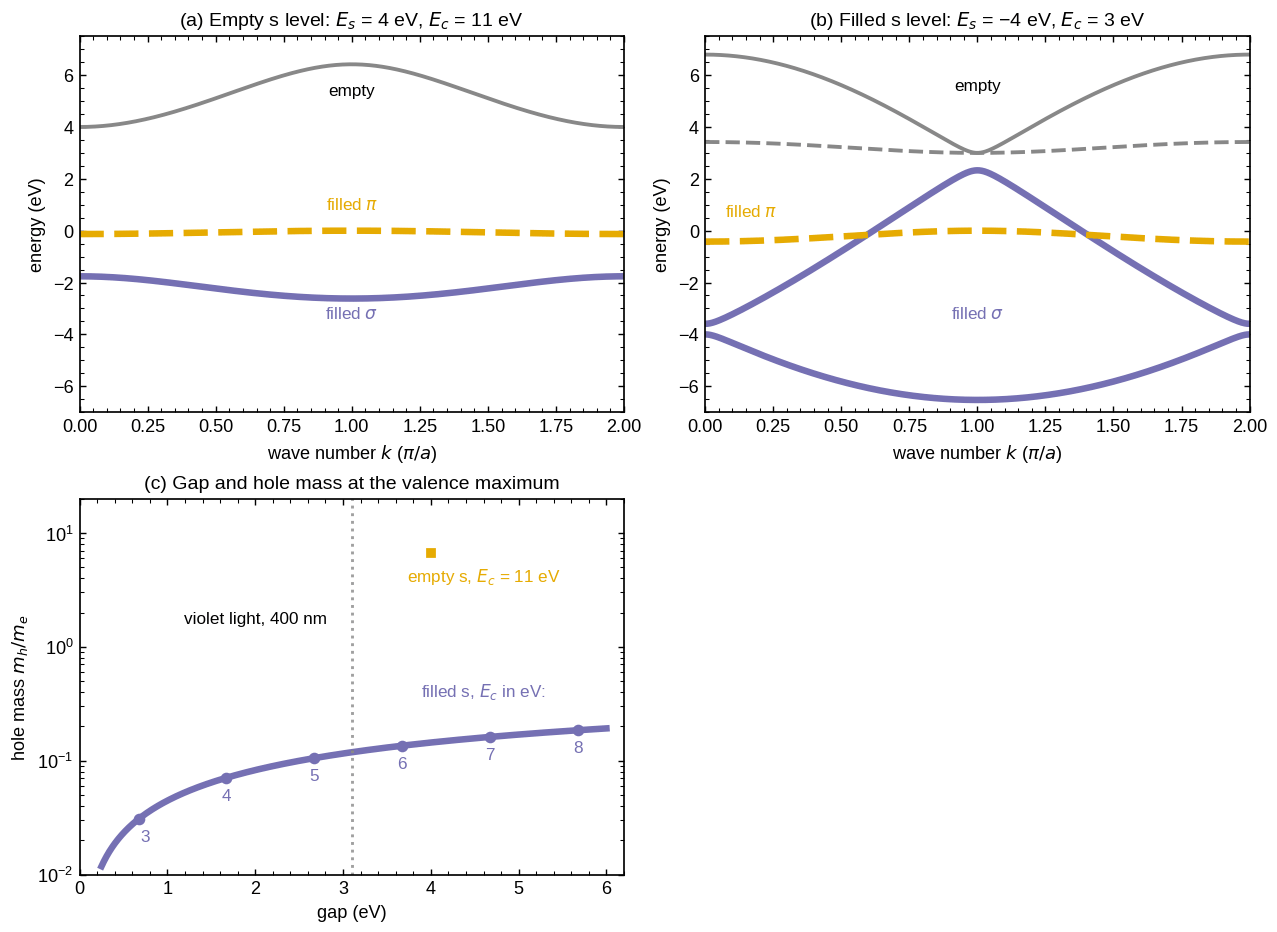

The 5 beside the purple curve in (c) isn't a gap of 5 eV. It is $E_c$, the energy of the cation's empty p level; the gap is on the horizontal axis. That point lies left of the dotted line, so your choice would absorb violet light.

For a transparent hole conductor, start in (b) at $k=\pi/a$. Read the height of the upper purple band there and add 3.1 eV, the photon energy at 400 nm. This gives the smallest usable $E_c$, and it falls between 5 and 6 eV. The sum works because the cation p level doesn't couple to the filled σ band at this $k$: raising $E_c$ lifts the empty edge and leaves the filled one in place.

I'd take $E_c=7$ eV. This model chain has illustrative parameters and neglects orbital overlap, which could raise the filled edge by roughly 0.5 to 1.5 eV, depending on what you assume. Point 6 clears the dotted line by only 0.6 eV; point 7 clears it by 1.6 eV, with holes a fifth heavier.

The yellow square is transparent too, but compare its height with point 7 on the logarithmic axis: its holes are roughly forty times heavier, because they enter the nearly flat π band in (a). These masses hold for motion along the chain and aren't mobilities.